# Can I get the longitudinal energy fraction of a high-NA point image from the peak intensities?

I am modelling the point image of a water-immersion ArF lens with vacuum wavelength 193 nm, numerical aperture 1.35 and liquid index 1.44. The pupil is uniformly filled and polarised along $x$. I want the fraction of the electric energy, integrated over the focal plane, that is carried by the longitudinal component $E_z$. I already have maps of $|E_x|^2$ and $|E_z|^2$. Can I just divide the maximum of one by the maximum of the other? And is there a closed form?

---

## Answer

No. Dividing the peaks gives 17.5 %, which is **wrong**; the fraction for your lens is 25.5 %. Here is the wrong calculation, followed by the check that exposes it and the repair.

### Premises

Take the Debye representation of the focal field of an aberration-free aplanatic lens that transmits both polarisations equally. The focus lies in a homogeneous, lossless, non-magnetic liquid of index $n$, with no wafer or other interface. The time factor is $e^{-i\omega t}$, the wavenumber is $k=2\pi n/\lambda$, and the half angle $\alpha$ obeys $\sin\alpha=\mathrm{NA}/n$. Write $c=\cos\alpha$. For your lens $\alpha$ = 69.6° and $c$ = 0.348.

The plane wave travelling along $\mathbf s=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$ has the unit polarisation vector

$$\mathbf e=\big(\cos\theta\cos^2\varphi+\sin^2\varphi,\ \ (\cos\theta-1)\sin\varphi\cos\varphi,\ \ -\sin\theta\cos\varphi\big).$$

By the sine condition, the pupil coordinates are proportional to $(s_x,s_y)$, and

$$ds_x\,ds_y=\cos\theta\,\sin\theta\,d\theta\,d\varphi. \tag{1}$$

Uniform filling puts equal power into equal pupil areas. The power per solid angle is therefore proportional to $\cos\theta$, and with a real constant $E_0$,

$$\mathbf E(\mathbf r)=\frac{E_0}{\pi}\int_0^{\alpha}\!\!\int_0^{2\pi}\sqrt{\cos\theta}\;\mathbf e\;e^{ik\,\mathbf s\cdot\mathbf r}\sin\theta\,d\varphi\,d\theta. \tag{2}$$

In the focal plane, with polar coordinates $(\rho,\psi)$ and $v=k\rho$, the integral over $\varphi$ gives

$$E_x=E_0(I_0+I_2\cos2\psi),\qquad E_y=E_0I_2\sin2\psi,\qquad E_z=-2iE_0I_1\cos\psi,$$

where, with Bessel functions $J_m$,

$$I_m(v)=\int_0^\alpha\sqrt{\cos\theta}\,\sin\theta\;g_m(\theta)\,J_m(v\sin\theta)\,d\theta,$$

and $g_0=1+\cos\theta$, $g_1=\sin\theta$, $g_2=1-\cos\theta$.

"Intensity" here means $|\mathbf E|^2$, which is proportional to the time-averaged electric energy density. The quantity you want is

$$f=\frac{W_z}{W},\qquad W_z=\iint|E_z|^2\,dx\,dy,\qquad W=\iint|\mathbf E|^2\,dx\,dy.$$

### The wrong attempt

**Step 1.** Since $e_x\ge0$ across the pupil, $|E_x|$ is largest at the origin, where all the waves are in phase. There $E_y=E_z=0$, so the central intensity is $E_0^2I_0(0)^2$, with

$$I_0(0)=\tfrac23\left(1-c^{3/2}\right)+\tfrac25\left(1-c^{5/2}\right).$$

For your lens $I_0(0)$ = 0.901.

**Step 2.** The longitudinal intensity $4E_0^2I_1^2\cos^2\psi$ has two main lobes on the $x$ axis. Numerical maximisation gives $I_{1,\max}$ = 0.188 at $v$ = 2.39, which is 51.1 nm to either side of the centre.

**Step 3.** The ratio of the peaks is

$$R=\frac{\max|E_z|^2}{\max|E_x|^2}=\frac{4I_{1,\max}^2}{I_0(0)^2},$$

which comes to 0.175.

**Step 4 (wrong).** "Energy is proportional to intensity, so $f=R$, and $E_z$ carries 17.5 % of the energy."

### The symptom

This answer lies below a lower bound that needs no diffraction pattern at all.

A single plane wave has the longitudinal share $e_z^2=\sin^2\theta\cos^2\varphi=s_x^2$. Weight each wave by its power, that is, average uniformly over the disc $s_x^2+s_y^2\le\sin^2\alpha$. The mean is $\tfrac14\sin^2\alpha$.

By Parseval's theorem, different plane waves contribute no cross terms to an integral over the whole plane. A wave's power through the plane is proportional to its $|\mathbf E|^2\cos\theta$, so at given power it contributes to $W$ in proportion to $1/\cos\theta$. This extra weight increases with $\theta$, and so does the azimuthal mean of the share, $\tfrac12\sin^2\theta$. Favouring the waves with the larger share raises the average (Chebyshev's integral inequality), so

$$f\ \ge\ \tfrac14\sin^2\alpha. \tag{3}$$

For your lens the bound is 22.0 %. The attempt's 17.5 % violates it.

Closing the aperture does not remove the conflict. To leading order in $\alpha$, at fixed $u=v\alpha$,

$$I_0\simeq2\alpha^2\frac{J_1(u)}{u},\qquad I_1\simeq\alpha^3\frac{J_2(u)}{u}, \tag{4}$$

and $I_2$ is of order $\alpha^4$. The maximum of $J_2(u)/u$ is 0.180, so $R$ tends to 0.130 $\alpha^2$, while the bound tends to $\alpha^2/4$.

### The faulty line

Steps 1 to 3 are correct: $R$ is the ratio of the peak intensities. The fault is step 4, which replaces a ratio of integrals by a ratio of heights. Define the effective areas

$$A_z=\frac{W_z}{\max|E_z|^2},\qquad A=\frac{W}{|\mathbf E(0)|^2}.$$

Then the correct version of step 4 is

$$f=R\,\frac{A_z}{A}. \tag{5}$$

Setting $f=R$ assumes that $A_z=A$. Two patterns of the same shape would satisfy this, but these differ in shape: the total intensity is bright at the centre, whereas $|E_z|^2$ vanishes along the whole line $x=0$ and has a lobe on each side.

### The mended derivation

Do the plane integrals in the pupil. With (1), the field (2) at $z=0$ becomes a two-dimensional Fourier integral over the pupil disc:

$$\mathbf E(x,y)=\frac{E_0}{\pi}\iint\frac{\mathbf e}{\sqrt{\cos\theta}}\;e^{ik(s_xx+s_yy)}\,ds_x\,ds_y.$$

Parseval's theorem gives, for each Cartesian component $j$,

$$\iint|E_j|^2dx\,dy=\left(\frac{2\pi}{k}\right)^2\frac{E_0^2}{\pi^2}\iint\frac{e_j^2}{\cos\theta}\,ds_x\,ds_y=\frac{4E_0^2}{k^2}\int_0^\alpha\!\!\int_0^{2\pi}e_j^2\,\sin\theta\,d\varphi\,d\theta.$$

The cosine from the Jacobian cancels the $1/\cos\theta$, leaving a uniform weight in solid angle. Summing over the components, with $|\mathbf e|^2=1$,

$$W=\frac{8\pi E_0^2}{k^2}(1-c).$$

For the longitudinal component, $\cos^2\varphi$ integrates to $\pi$, and

$$\int_0^\alpha\sin^3\theta\,d\theta=\frac23-c+\frac{c^3}{3}=\frac{(1-c)^2(2+c)}{3},$$

so that

$$W_z=\frac{4\pi E_0^2}{3k^2}(1-c)^2(2+c).$$

Dividing,

$$\boxed{\,f=\frac{(1-c)(2+c)}{6}\,} \tag{6}$$

Under the premises above, this holds for $0<\alpha<\pi/2$. Three checks follow.

- **The bound.** Subtraction gives $f-\tfrac14\sin^2\alpha=(1-c)^2/12\ge0$, so (3) is satisfied.
- **Small aperture.** Equation (6) gives $f\simeq\alpha^2/4$. Integrating the patterns (4) directly over the image plane, with $\int_0^\infty J_m^2(u)\,du/u=1/(2m)$ for $m\ge1$, gives $W\simeq4\pi\alpha^2E_0^2/k^2$ and $W_z\simeq\pi\alpha^4E_0^2/k^2$, whose ratio is the same.
- **Full aperture.** The fraction rises monotonically with $\alpha$ and tends to $1/3$ as $\alpha\to\pi/2$. That is the mean of $s_x^2$ over a hemisphere.

Defocus multiplies each plane wave by $e^{ikz\cos\theta}$, which has modulus one and drops out of Parseval's theorem. Equation (6) therefore also holds in the planes parallel to the focal plane.

### The size of the error

| Quantity for your lens | Value |
|---|---|
| Peak ratio $R$, wrongly taken as the fraction | 17.5 % |
| Lower bound (3) | 22.0 % |
| Plane-integrated fraction $f$, from (6) | 25.5 % |

The attempt is low by 8.0 percentage points, or 31 % of the correct value. The effective areas are $A_z$ = 0.0134 µm² and $A$ = 0.00918 µm², and their ratio, 1.46, is the factor in (5) that step 4 dropped. Dividing by the sum of the two peaks instead gives $R/(1+R)$ = 14.9 %, which is further off.

To express the error as an aperture, set (6) equal to $R$ and solve for the cosine: $c=\tfrac12\left(\sqrt{9-24R}-1\right)$. The wrong answer assigns to your NA 1.35 lens the longitudinal energy fraction of an NA 1.16 lens in the same liquid.

Compared with the energy fraction $f$ from (6), the peak ratio $R$ is too low at every numerical aperture plotted, with the liquid index held at $n$ = 1.44. Both rise with the aperture, but $f$ stays above the lower bound (3) while $R$ stays below it. The vertical line marks your lens, where $f$ is 25.5 % and $R$ is 17.5 %.

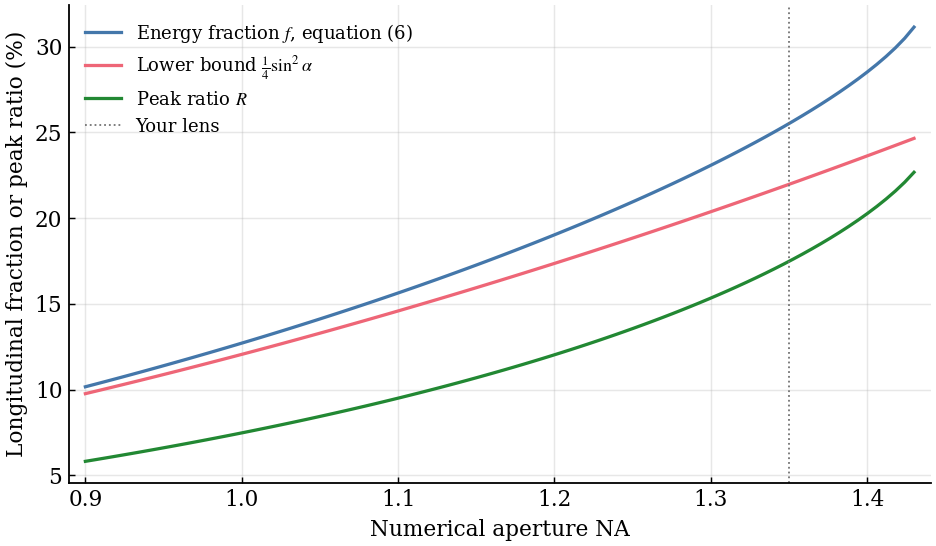

